DIVISION OF BIAS ACCELERATION BETWEEN HOLE CAPTURE AND EMISSION

The system is a hole trap in a SiON gate layer beside a Si p-channel. A bias step lowers the energy of the trapped hole relative to the channel hole. The derivation shows how this one energy change is divided between faster capture and slower emission.

1. Premises and conventions

(a) States. In state i the defect is neutral and a chosen channel state holds a hole. In state f the defect holds the hole and the channel state is empty. Capture is i → f, emission is f → i. All channel states that take part lie at one hole level, at a fixed distance from the valence-band edge at the interface.

(b) Energies. U_i and U_f are energies of the whole system as functions of one lattice coordinate Q. The energy difference is D = min U_f − min U_i. It is final minus initial for capture, and the same D, with the same sign, is used for emission.

(c) Parabolas. Both states have the same spring constant K, and their minima are a distance Q₀ > 0 apart:

U_i(Q) = KQ²/2
U_f(Q) = K(Q − Q₀)²/2 + D

The relaxation energy is E_R = KQ₀²/2. K and Q₀, and with them E_R, do not depend on bias.

(d) Transitions. Q is classical and is in thermal equilibrium in the starting state before each transition. The electronic coupling M is weak, so that the golden rule holds, and M depends on neither Q nor bias. The abbreviation θ = k_BT is used throughout.

(e) Electrostatics. The layer has thickness t, a uniform permittivity and no space charge apart from the hole on the trap. The trap lies at depth x from the channel interface. V is the potential at the channel interface minus the potential at the gate interface. V > 0 is the sign that draws holes towards the layer. The energy of the trapped hole in its own polarisation field does not depend on V.

2. Crossing point

The vertical energy gap is

Δ(Q) = U_f(Q) − U_i(Q) = K(Q − Q₀)²/2 + D − KQ²/2.

The quadratic terms cancel because the spring constants are equal:

Δ(Q) = E_R + D − KQ₀Q.

A linear function with a nonzero slope has one zero. The curves therefore cross once, at

Q* = (E_R + D)/(KQ₀).

Division by Q₀ and use of KQ₀² = 2E_R give

Q*/Q₀ = (1 + D/E_R)/2.

3. Barriers

The capture barrier is the height of the crossing above the minimum of U_i, which is zero:

ε_c = U_i(Q*) = (KQ₀²/2)(Q*/Q₀)² = E_R (1 + D/E_R)²/4 = (E_R + D)²/(4E_R).

The emission barrier is the height of the same crossing above the minimum of U_f, which is D. Since U_f(Q*) = U_i(Q*),

ε_e = ε_c − D = [(E_R + D)² − 4E_R D]/(4E_R) = (E_R − D)²/(4E_R).

The two barriers obey ε_c − ε_e = D.

4. From barriers to rates

The slope of a barrier gives the whole bias dependence of a rate if the prefactor does not depend on D. This has to be shown.

For one occupied channel state, the classical golden rule averages the resonance condition Δ = 0 over the coordinate:

w_c = (2π/ħ)|M|² ∫ P_i(Q) δ(Δ(Q)) dQ,
P_i(Q) = √(K/(2πθ)) exp[−KQ²/(2θ)].

The integral runs over all Q. Since |dΔ/dQ| = KQ₀, the delta function gives P_i(Q*)/(KQ₀). From E_R = KQ₀²/2 follows KQ₀ = √(2KE_R), so that

√(K/(2πθ))/√(2KE_R) = 1/√(4πE_Rθ).

The exponent is −U_i(Q*)/θ = −ε_c/θ. Hence

w_c = B exp(−ε_c/θ), B = (2π/ħ)|M|²/√(4πE_Rθ).

For emission into one empty channel state, the thermal distribution is centred at Q₀:

P_f(Q) = √(K/(2πθ)) exp[−K(Q − Q₀)²/(2θ)].

The crossing and the slope of Δ are the same. The exponent at Q* is −[U_f(Q*) − D]/θ = −ε_e/θ. Therefore

w_e = B exp(−ε_e/θ),

with the same B. This prefactor contains neither D nor V. The ratio of the coefficients is

w_c/w_e = exp[−(ε_c − ε_e)/θ] = exp(−D/θ),

which is detailed balance for the two states.

5. Slopes in D

Differentiation at fixed E_R gives

dε_c/dD = (E_R + D)/(2E_R) = (1 + D/E_R)/2
dε_e/dD = −(E_R − D)/(2E_R) = −(1 − D/E_R)/2.

Define the shares

s_c = (1 + D/E_R)/2, s_e = (1 − D/E_R)/2, s_c + s_e = 1.

If D falls by a small amount δ, the capture barrier falls by s_c δ and the emission barrier rises by s_e δ. The two changes add up to δ.

The shares can be read from the geometry. Section 2 gives s_c = Q*/Q₀, and therefore s_e = 1 − Q*/Q₀. The capture share is the position of the crossing, measured from the minimum of i as a fraction of the distance between the minima. A crossing halfway between the minima means D = 0 and equal shares. A crossing closer to the minimum of f means D > 0 and a larger share for capture.

6. From D to the voltage across the layer

With no space charge in the uniform layer, the applied potential falls linearly. At depth x it is lower than at the channel interface by Vx/t. A hole has charge +e, so its energy on the trap falls by eVx/t relative to the channel level. With λ = x/t,

D(V) = D₀ − λeV, dD/dV = −λe.

D₀ is the energy difference at V = 0. The chain rule gives the logarithmic slopes of the two coefficients:

d ln w_c/dV = −(1/θ)(dε_c/dD)(dD/dV) = (λe/θ) s_c
d ln w_e/dV = −(1/θ)(dε_e/dD)(dD/dV) = −(λe/θ) s_e.

Let A_c = d ln w_c/dV be the acceleration of capture, and A_e = −d ln w_e/dV the slowing of emission. Then

A_c = (λe/2θ)(1 + D/E_R)
A_e = (λe/2θ)(1 − D/E_R)
A_c + A_e = λe/θ.

This is the division of the bias acceleration. The sum is set by relative depth and temperature. The division is set by D/E_R.

If V is a differentiable function of the gate voltage, both slopes acquire the same factor when they are taken with respect to gate voltage. The shares remain the same wherever that factor is nonzero.

7. How the division moves with bias

Since D falls as V rises,

ds_c/dV = −λe/(2E_R), ds_e/dV = +λe/(2E_R).

Capture loses share and emission gains it. The shares are equal at D = 0, that is, at V = D₀/(λe).

For −E_R < D < E_R both shares lie between 0 and 1, and the crossing lies between the minima. At D = −E_R the capture barrier is zero and s_c = 0. For D < −E_R the share s_c is negative, so a further rise of V slows capture. At D = E_R the emission barrier is zero and s_e = 0. For D > E_R the share s_e is negative, so a rise of V speeds up emission. In each case the sum of the shares is 1.

8. Finite bias steps

Let V rise from V₁ to V₂, and let D₁ and D₂ be the corresponding energy differences. Their mean is D̄ = (D₁ + D₂)/2. The fall of the capture barrier is

ε_c(D₁) − ε_c(D₂) = [(E_R + D₁)² − (E_R + D₂)²]/(4E_R).

The difference of squares factorises into (D₁ − D₂)(2E_R + D₁ + D₂). Since D₁ − D₂ = λe(V₂ − V₁),

ln[w_c(V₂)/w_c(V₁)] = [λe(V₂ − V₁)/θ] (1 + D̄/E_R)/2.

For emission, the rise of the barrier is

ε_e(D₂) − ε_e(D₁) = [(E_R − D₂)² − (E_R − D₁)²]/(4E_R) = (D₁ − D₂)(2E_R − D₁ − D₂)/(4E_R),

and therefore

ln[w_e(V₁)/w_e(V₂)] = [λe(V₂ − V₁)/θ] (1 − D̄/E_R)/2.

A finite step thus obeys the local law with the shares taken at the mean energy difference. No expansion in the step size has been made. The product of the two factors is

[w_c(V₂)/w_c(V₁)] [w_e(V₁)/w_e(V₂)] = exp[λe(V₂ − V₁)/θ].

9. Reading the trap parameters from the slopes

The two equations for A_c and A_e can be inverted. Their sum gives the relative depth:

λ = θ(A_c + A_e)/e.

Their difference divided by their sum gives the position on the energy scale:

D/E_R = (A_c − A_e)/(A_c + A_e).

These two slopes at one voltage fix the ratio D/E_R, but not D and E_R separately. The curvature supplies the missing equation. Differentiation of A_c gives

dA_c/dV = −λ²e²/(2E_Rθ),

so that

E_R = −λ²e²/(2θ dA_c/dV).

With E_R known, the ratio gives D.

10. Occupation of the channel states

The coefficients w_c and w_e refer to one occupied and one empty channel state. Let the channel have g equally coupled states at the hole level, each occupied by a hole with probability f. The complete rates are

k_c = g f w_c, k_e = g(1 − f) w_e.

At fixed g their logarithmic slopes are

d ln k_c/dV = A_c + d ln f/dV
d ln k_e/dV = −A_e + d ln(1 − f)/dV.

The division derived above belongs to w_c and w_e. It carries over to the complete rates when f is held fixed. If f changes, its contribution has to be removed before the formulas of section 9 are applied.

In thermal equilibrium of the channel, let u be the hole level minus the hole chemical potential. Then f = 1/[1 + exp(u/θ)] and f/(1 − f) = exp(−u/θ). The ratio of the complete rates is

k_c/k_e = exp[−(D + u)/θ].

Capture and emission therefore have equal complete rates at D = −u, while their coefficients have equal bias shares at D = 0. The two conditions coincide if u = 0.

11. Numerical illustration: a hole trap in SiON beside a Si p-channel

The layer thickness is t = 2.0 nm and the temperature is 400 K. The voltage across the layer rises from V₁ = 0.8 V to V₂ = 1.2 V. The trap is a model with assumed depth x = 0.8 nm, assumed relaxation energy E_R = 1.0 eV and assumed energy difference D₀ = 0.6 eV at V = 0. The results below are those of this model trap.

The relative depth is λ = 0.400, and θ = 34.5 meV. The energy differences, barriers and local shares are:

At V₁: D₁ = 0.280 eV, ε_c = 0.410 eV, ε_e = 0.130 eV, s_c = 0.640, s_e = 0.360.
At V₂: D₂ = 0.120 eV, ε_c = 0.314 eV, ε_e = 0.194 eV, s_c = 0.560, s_e = 0.440.

The step lowers D by 0.160 eV. Of this, 0.0960 eV appears as a lower capture barrier and 0.0640 eV as a higher emission barrier.

The voltage V across the layer is varied in the plot of the two barriers, with E_R = 1.0 eV, D₀ = 0.6 eV and λ = 0.400 held fixed. Between V₁ and V₂ the capture barrier falls more steeply than the emission barrier rises. The curves cross at V = 1.50 V, where D = 0 and their slopes are equal and opposite.

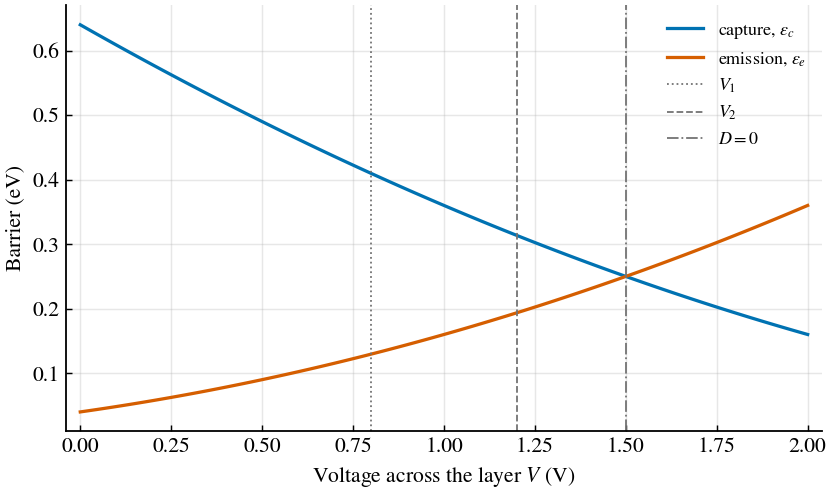

The mean energy difference is D̄ = 0.200 eV, which gives shares of 0.600 for capture and 0.400 for emission over the whole step. The total logarithmic change is λe(V₂ − V₁)/θ = 4.64. Hence

w_c(V₂)/w_c(V₁) = exp(2.79) = 16.2
w_e(V₁)/w_e(V₂) = exp(1.86) = 6.40.

Per occupied channel state, capture becomes faster by a factor of 16.2. Per empty channel state, emission becomes slower by a factor of 6.40. An equal division would have given a factor of 10.2 for each. Capture takes the larger part because D̄ is positive. The shares would become equal at V = 1.50 V.